# From state-to-state cross sections to the cumulative reaction probability

## The result

The rate constant $k(T)$ of the process-gas reaction F + H₂ → HF + H is defined by $d[\mathrm{HF}]/dt=k\,[\mathrm F][\mathrm H_2]$, where brackets denote number densities. Scattering theory describes the same reaction by cross sections, one for each initial level, final level and collision energy. At thermal equilibrium all of them enter $k(T)$ through one dimensionless function of the total energy, the **cumulative reaction probability** $N(E)$:

$$k(T)=\frac{1}{h\,Q_r(T)}\int_0^\infty N(E)\,e^{-\beta E}\,dE,\qquad \beta=\frac{1}{k_BT}. \tag{1}$$

Here $Q_r$ is the reactant partition function per unit volume,

$$Q_r=Q_t\,Q_{\rm int},\qquad Q_t=\left(\frac{2\pi\mu k_BT}{h^2}\right)^{3/2},\qquad Q_{\rm int}=\sum_n(2j+1)\,e^{-\beta\varepsilon_n}. \tag{2}$$

The reduced mass of the atom and the molecule is $\mu$. The index $n$ labels a vibrational and rotational level of the molecule, with angular momentum $j$ and energy $\varepsilon_n$. All energies are measured from the lowest reactant level. Since $dE/h$ is an inverse time and $Q_r$ an inverse volume, $k$ is a volume per unit time.

We derive Eq. (1) first by averaging cross sections over a thermal gas, and then by counting the flux in spherical waves without forming a cross section.

## Channels and the scattering matrix

We treat the atom as structureless and the nuclei as spinless and distinguishable, moving on one potential energy surface. The centre-of-mass motion is removed, and $\mathbf R$ points from the molecule to the atom. At total energy $E$, level $n$ has collision energy $E_t=E-\varepsilon_n$, wave number $q_n=\sqrt{2\mu E_t}/\hbar$ and relative speed $v_n=\hbar q_n/\mu$. The level is called open if $E_t>0$.

The rotation $j$ and the orbital angular momentum $\ell$ of the pair couple to a total angular momentum $J$ with projection $M$. A **channel** is one such combination, with the normalised function

$$\Phi^{JM}_{n\ell}=\sum_{m,m_\ell}\langle j\,m\,\ell\,m_\ell|J\,M\rangle\,\chi_{nm}\,Y_{\ell m_\ell}(\hat{\mathbf R}).$$

Here $\chi_{nm}$ is the internal state with projection $m$, $Y$ is a spherical harmonic, and the bracket is a real Clebsch–Gordan coefficient. Product channels are built in the same way and carry primed labels $n'\ell'$. These labels include both choices of the hydrogen atom that ends up in HF.

The scattering matrix $S$ is defined by the long-distance form of the state that has one incoming channel:

$$\Psi^{JM}_{n\ell}\to\frac{e^{-i\theta_{n\ell}}}{R\sqrt{v_n}}\,\Phi^{JM}_{n\ell}-\sum_c S^J_{c,n\ell}\,\frac{e^{i\theta_c}}{R_c\sqrt{v_c}}\,\Phi^{JM}_c. \tag{3}$$

The phase is $\theta_{n\ell}=q_nR-\ell\pi/2$. The sum runs over all open reactant and product channels $c$, each with its own separation, speed and phase. The factors $1/\sqrt v$ make each spherical wave carry unit flux through a large sphere, so $|S^J_{c,n\ell}|^2$ is the probability of leaving in channel $c$. Rotational invariance conserves $J$ and $M$ and makes $S$ independent of $M$.

We now define

$$P_n^J(E)=\sum_{\ell}\sum_{n'\ell'}\left|S^J_{n'\ell',n\ell}(E)\right|^2,\qquad N(E)=\sum_J(2J+1)\sum_nP_n^J(E), \tag{4}$$

with $P_n^J=0$ for a closed level. The orbital number runs from $|J-j|$ to $J+j$, so $P_n^J$ adds up $2\min(J,j)+1$ probabilities. Thus $N(E)$ is a count of entrance channels, each weighted by its probability of reacting, and it can exceed 1.

## Route 1: the thermal average of cross sections

### Step 1. Resolve a beam into channels

Take a plane wave of unit density along $z$, with the molecule in state $\chi_{nm}$. Its partial-wave expansion is

$$e^{iq_nz}\chi_{nm}=\sum_\ell i^\ell\sqrt{4\pi(2\ell+1)}\;\mathrm j_\ell(q_nR)\,Y_{\ell0}\,\chi_{nm},$$

where the upright $\mathrm j_\ell$ is a spherical Bessel function. At large distance,

$$\mathrm j_\ell(q_nR)\to\frac{e^{i\theta_{n\ell}}-e^{-i\theta_{n\ell}}}{2i\,q_nR}. \tag{5}$$

Inverting the angular momentum coupling gives $Y_{\ell0}\chi_{nm}=\sum_J\langle j\,m\,\ell\,0|J\,m\rangle\Phi^{Jm}_{n\ell}$. The superposition $\sum_{\ell J}a_{\ell J}\Psi^{Jm}_{n\ell}$ therefore has the same incoming waves as the beam if

$$a_{\ell J}=i^{\ell+1}\,\frac{\sqrt{\pi v_n(2\ell+1)}}{q_n}\,\langle j\,m\,\ell\,0|J\,m\rangle .$$

### Step 2. Collect the product flux

By Eq. (3), the outgoing amplitude in the product channel $n'\ell'J$ is $-\sum_\ell a_{\ell J}S^J_{n'\ell',n\ell}$. The channel functions are orthonormal, so the fluxes of different channels add once we integrate over directions and sum over product projections. The cross section is this total flux divided by the incident flux density $v_n$:

$$\sigma_{n'\leftarrow nm}=\frac{\pi}{q_n^2}\sum_{J,\ell'}\left|\sum_\ell i^\ell\sqrt{2\ell+1}\,\langle j\,m\,\ell\,0|J\,m\rangle\,S^J_{n'\ell',n\ell}\right|^2. \tag{6}$$

Different entrance values of $\ell$ still interfere in this expression.

### Step 3. Average over orientations

Let the $2j+1$ projections $m$ be populated equally and incoherently. The Clebsch–Gordan coefficients have the symmetry

$$\langle j\,m\,\ell\,0|J\,m\rangle=(-1)^{j-m}\sqrt{\frac{2J+1}{2\ell+1}}\;\langle j\,m\,J\,{-m}|\ell\,0\rangle .$$

The coefficients on the right are orthonormal when summed over $m$. For two allowed orbital numbers $\ell$ and $\lambda$ it follows that

$$\sum_m\langle j\,m\,\ell\,0|J\,m\rangle\langle j\,m\,\lambda\,0|J\,m\rangle=\frac{2J+1}{2\ell+1}\,\delta_{\ell\lambda}.$$

Averaging Eq. (6) over $m$ thus removes the interference terms and replaces $2\ell+1$ by $2J+1$. The state-to-state cross section becomes

$$\sigma_{n'\leftarrow n}=\frac{\pi}{q_n^2(2j+1)}\sum_J(2J+1)\sum_{\ell,\ell'}\left|S^J_{n'\ell',n\ell}\right|^2 .$$

Summing over product levels gives the reaction cross section of level $n$:

$$\sigma_n=\frac{\pi}{q_n^2(2j+1)}\sum_J(2J+1)\,P_n^J. \tag{7}$$

Comparison with Eq. (4) shows how to turn a set of cross sections, all taken at the same **total** energy, into $N$:

$$N(E)=\sum_n\frac{(2j+1)\,q_n^2}{\pi}\,\sigma_n(E-\varepsilon_n). \tag{8}$$

### Step 4. Average over the gas

A molecule in level $n$, exposed to atoms of relative speed $v_n$, reacts at the rate $[\mathrm F]\,v_n\sigma_n$. Averaging over levels and collision energies gives

$$k=\sum_nw_n\int_0^\infty f(E_t)\,v_n\,\sigma_n(E_t)\,dE_t. \tag{9}$$

At equilibrium the weights are the Boltzmann populations and the Maxwell distribution:

$$w_n=\frac{(2j+1)\,e^{-\beta\varepsilon_n}}{Q_{\rm int}},\qquad f(E_t)=2\beta^{3/2}\sqrt{\frac{E_t}{\pi}}\;e^{-\beta E_t}.$$

Inserting Eq. (7) produces two cancellations. First, the degeneracy $2j+1$ in $w_n$ cancels the $1/(2j+1)$ of the orientation average. Second, $f$ and $v_n$ each contain $\sqrt{E_t}$, and together they cancel the $1/E_t$ in $\pi/q_n^2=\pi\hbar^2/(2\mu E_t)$:

$$f(E_t)\,v_n\,\frac{\pi}{q_n^2}=\sqrt{2\pi}\,\hbar^2\left(\frac{\beta}{\mu}\right)^{3/2}e^{-\beta E_t}=\frac{e^{-\beta E_t}}{h\,Q_t}. \tag{10}$$

What remains is

$$k=\frac{1}{h\,Q_tQ_{\rm int}}\sum_n\int_0^\infty e^{-\beta(\varepsilon_n+E_t)}\sum_J(2J+1)\,P_n^J\,dE_t .$$

In each term we change the variable to $E=\varepsilon_n+E_t$. The lower limit can be extended from $\varepsilon_n$ to zero because $P_n^J$ vanishes for a closed level. All terms are non-negative, so the sums may be moved inside the integral, where they form $N(E)$. This proves Eq. (1).

## Route 2: counting the flux in each channel

The second method starts from the equilibrium density operator in a basis of spherical waves. It finds how many collisions each channel delivers per unit time and multiplies that number by the probability of reaction.

### Step 1. Normalise the free waves in energy

Without interaction, the regular states of the pair are

$$\phi=A_n\,\mathrm j_\ell(q_nR)\,Y_{\ell m_\ell}\,\chi_{nm}.$$

The spherical Bessel functions obey the closure relation

$$\int_0^\infty \mathrm j_\ell(qR)\,\mathrm j_\ell(\tilde qR)\,R^2\,dR=\frac{\pi}{2q^2}\,\delta(q-\tilde q).$$

Since $dE/dq=\hbar^2q/\mu$, we have $\delta(q-\tilde q)=(\hbar^2q/\mu)\,\delta(E-\tilde E)$. The states are therefore normalised to $\delta(E-\tilde E)$ when

$$A_n^2=\frac{2\mu q_n}{\pi\hbar^2}. \tag{11}$$

### Step 2. Populate them

Consider one molecule surrounded by atoms of density $[\mathrm F]$. In the canonical ensemble, the population of a state of the pair depends on its total energy through $e^{-\beta E}$ and on none of its other labels:

$$\rho=z\int_0^\infty dE\;e^{-\beta E}\sum_{c\ \rm open}|E,c\rangle\langle E,c|. \tag{12}$$

The sum runs over the reactant labels $c=(n,m,\ell,m_\ell)$. The constant $z$ is fixed by requiring that the density of atoms at $\mathbf R$, summed over the internal states of the molecule, equal $[\mathrm F]$. Two sum rules evaluate that density:

$$\sum_{m_\ell}|Y_{\ell m_\ell}|^2=\frac{2\ell+1}{4\pi},\qquad\sum_\ell(2\ell+1)\,\mathrm j_\ell^2(x)=1 .$$

They remove the dependence on $\mathbf R$ and leave

$$[\mathrm F]=z\sum_n(2j+1)\,e^{-\beta\varepsilon_n}\int_0^\infty\frac{A_n^2}{4\pi}\,e^{-\beta E_t}\,dE_t .$$

With Eq. (11) the integral is

$$\frac{\mu\sqrt{2\mu}}{2\pi^2\hbar^3}\int_0^\infty\sqrt{E_t}\;e^{-\beta E_t}\,dE_t=\left(\frac{\mu}{2\pi\hbar^2\beta}\right)^{3/2}=Q_t .$$

Hence $z=[\mathrm F]/Q_r$. The partition function appears per unit volume because it converts a number density into an occupation per state.

### Step 3. Find the incoming flux

By Eq. (5), the incoming part of $R\phi$ has an amplitude of modulus $A_n/(2q_n)$. Its flux through a large sphere is the speed times the squared amplitude:

$$v_n\,\frac{A_n^2}{4q_n^2}=\frac{\hbar q_n}{\mu}\cdot\frac{2\mu q_n}{\pi\hbar^2}\cdot\frac{1}{4q_n^2}=\frac1h. \tag{13}$$

The mass, the wave number and the angular momentum have all dropped out. In an energy interval $dE$, every open channel therefore delivers

$$\frac{[\mathrm F]}{Q_r}\,e^{-\beta E}\,\frac{dE}{h} \tag{14}$$

collisions per unit time.

### Step 4. Let each channel react

At fixed $E$, the operator (12) is a multiple of the identity. It keeps that form under the unitary change to the coupled labels $(n,\ell,J,M)$, so Eq. (14) holds for these channels too. Because $\rho$ has no off-diagonal elements, their contributions add without interference.

Now include the interaction, with the premise that the incoming waves keep the populations (12) and that no flux enters through product channels. Each free state is replaced by the scattering state with the same incoming wave. By Eq. (3), a fraction $\sum_{n'\ell'}|S^J_{n'\ell',n\ell}|^2$ of its flux leaves as products. The reaction rate per molecule is then

$$k\,[\mathrm F]=\frac{[\mathrm F]}{h\,Q_r}\int_0^\infty dE\;e^{-\beta E}\sum_{J,M}\sum_{n\ell}\sum_{n'\ell'}\left|S^J_{n'\ell',n\ell}\right|^2 .$$

The sum over $M$ contains $2J+1$ equal terms, which turns the multiple sum into $N(E)$. Dividing by $[\mathrm F]$ gives Eq. (1) again.

## A model of F + H₂ from 200 to 400 K

We take masses of 19 amu for the atom and 2 amu for the molecule, so that $\mu$ is 1.81 amu. The molecule is a rigid rotor with $\varepsilon_j=Bj(j+1)$ and an assumed $B$ of 7.5 meV. For each pair $(j,J)$, one entrance channel reacts with probability $p$ above a threshold, and the others do not react:

$$P_j^J(E)=p\,\Theta\big(E-\varepsilon_j-E_0-CJ(J+1)\big),\qquad C=\frac{\hbar^2}{2\mu d^2}.$$

Here $\Theta$ is the unit step. We assume a barrier $E_0$ of 40 meV, a reaction distance $d$ of 0.2 nm and a probability $p$ of 0.5, which makes $C$ equal to 0.289 meV. Each reactive channel feeds an open product channel of its own and reflects the fraction $1-p$, so flux is conserved. All the following numbers belong to this model and are not data for the real reaction.

**Cross sections.** For $E_t>E_0$, let $J_m$ be the largest $J$ with $E_0+CJ(J+1)\le E_t$. The sum of $2J+1$ from 0 to $J_m$ is $(J_m+1)^2$, so Eq. (7) gives

$$\sigma_j=\frac{p\,\pi\,(J_m+1)^2}{q_j^2\,(2j+1)}. \tag{15}$$

At a total energy of 100 meV, three levels have $E_t>E_0$:

| $j$ | $E_t$ (meV) | $J_m$ | $\sigma_j$ (Å²) | Term in Eq. (8) |
|---|---|---|---|---|
| 0 | 100 | 13 | 3.56 | 98.0 |
| 1 | 85 | 11 | 1.02 | 72.0 |
| 2 | 55 | 6 | 0.323 | 24.5 |

The last column adds up to 194.5. Counting the channels directly with Eq. (4) gives the same value, 194.5.

The count $N(E)$ is zero below the barrier and then climbs by a step of $p(2J+1)$ each time a pair $(j,J)$ passes its threshold. The figure shows it against the total energy, together with the contribution of each rotational level, for $p$ of 0.5 and $C$ of 0.289 meV. Every level adds the same staircase shifted by $\varepsilon_j$, so the total steepens as $j=0$, 1 and 2 begin to react at 40, 55 and 85 meV.

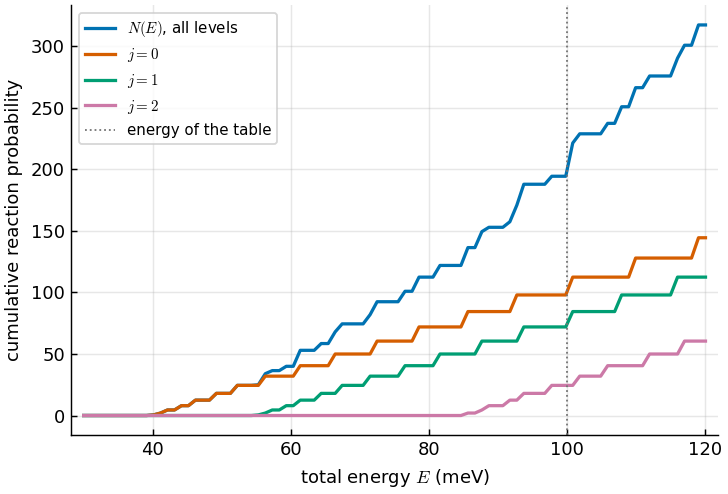

**Rate constant.** In this model $N(E)$ is a staircase. A unit step at energy $E_s$ contributes $k_BT\,e^{-\beta E_s}$ to the integral in Eq. (1), so

$$k=p\,\frac{k_BT}{h}\,\frac{Z_BZ_C}{Q_r}\,e^{-\beta E_0}, \tag{16}$$

$$Z_B=\sum_je^{-\beta Bj(j+1)},\qquad Z_C=\sum_J(2J+1)\,e^{-\beta CJ(J+1)}.$$

Replacing the sum $Z_C$ by an integral over $J$ gives $k_BT/C$. With the mean speed $\bar v=\sqrt{8k_BT/(\pi\mu)}$, Eq. (16) then takes the collision-theory form

$$k_{\rm cl}=p\,\frac{Z_B}{Q_{\rm int}}\,\pi d^2\,\bar v\,e^{-\beta E_0}.$$

The next table compares a numerical integration of Eq. (9), using the cross sections (15), with the channel count (16).

| $T$ (K) | $Q_r$ (cm⁻³) | $k$ from Eq. (9) (cm³/s) | $k$ from Eq. (16) (cm³/s) | $k/k_{\rm cl}$ |
|---|---|---|---|---|
| 200 | 3.45 × 10²⁴ | 5.34 × 10⁻¹² | 5.34 × 10⁻¹² | 1.0056 |
| 300 | 9.03 × 10²⁴ | 1.17 × 10⁻¹¹ | 1.17 × 10⁻¹¹ | 1.0037 |
| 400 | 1.81 × 10²⁵ | 1.73 × 10⁻¹¹ | 1.73 × 10⁻¹¹ | 1.0028 |

The two evaluations agree, and at these three temperatures they exceed $k_{\rm cl}$ by less than one percent.

## What each route assumes

**Both routes** use the following premises.

- The gas is dilute, obeys Boltzmann statistics and reacts through isolated two-body collisions.
- Each collision ends in two fragments whose interaction falls off faster than $1/R$, so that Eq. (3) applies. The sums over $J$ and the energy integral converge.
- No external field breaks rotational invariance.
- The rate constant is that of the forward reaction, with no incoming products.

Neither route introduces a transition state or a dividing surface. The factor $k_BT/h$ in Eq. (16) comes from the additional premise that $N(E)$ rises in sharp steps.

**Route 1** introduces its statistical premises one at a time. Equation (6) needs a plane incident wave, and Eqs. (7) and (8) add equal, incoherent populations of $m$. None of these three equations involves a temperature. Step 4 then adds a Maxwell distribution of relative velocities and Boltzmann level populations **at the same temperature**.

Equation (9) therefore still applies to a model plasma whose internal levels have a temperature $T_i$ different from the translational temperature $T$. With $\beta_i=1/(k_BT_i)$, the same two cancellations give

$$k=\frac{1}{h\,Q_t(T)\,Q_{\rm int}(T_i)}\int_0^\infty dE\;e^{-\beta E}\sum_ne^{(\beta-\beta_i)\varepsilon_n}\sum_J(2J+1)\,P_n^J .$$

The levels now carry unequal weights, so their separate contributions are needed in place of the plain sum $N(E)$. In the model, with $T$ at 300 K, raising $T_i$ from 300 K to 600 K multiplies $k$ by 0.716. The rate falls because population moves to higher $j$, where Eq. (15) gives a smaller cross section at the same collision energy.

**Route 2** makes one statistical premise, Eq. (12): the incoming channels are populated incoherently, with a weight $e^{-\beta E}$ that the reaction does not deplete. This single statement contains the random orientations, the Maxwell distribution and the common temperature of route 1. The route needs no beam, no cross section and no explicit Clebsch–Gordan coefficient. Rotational invariance serves to label the channels by $J$ and $M$ and to collect the factor $2J+1$.

The two sets of premises meet in Eqs. (10) and (13). The weights that cancel in route 1 do so because every open channel carries the same flux $dE/h$ per unit occupation, and at equilibrium all channels of equal total energy are equally occupied.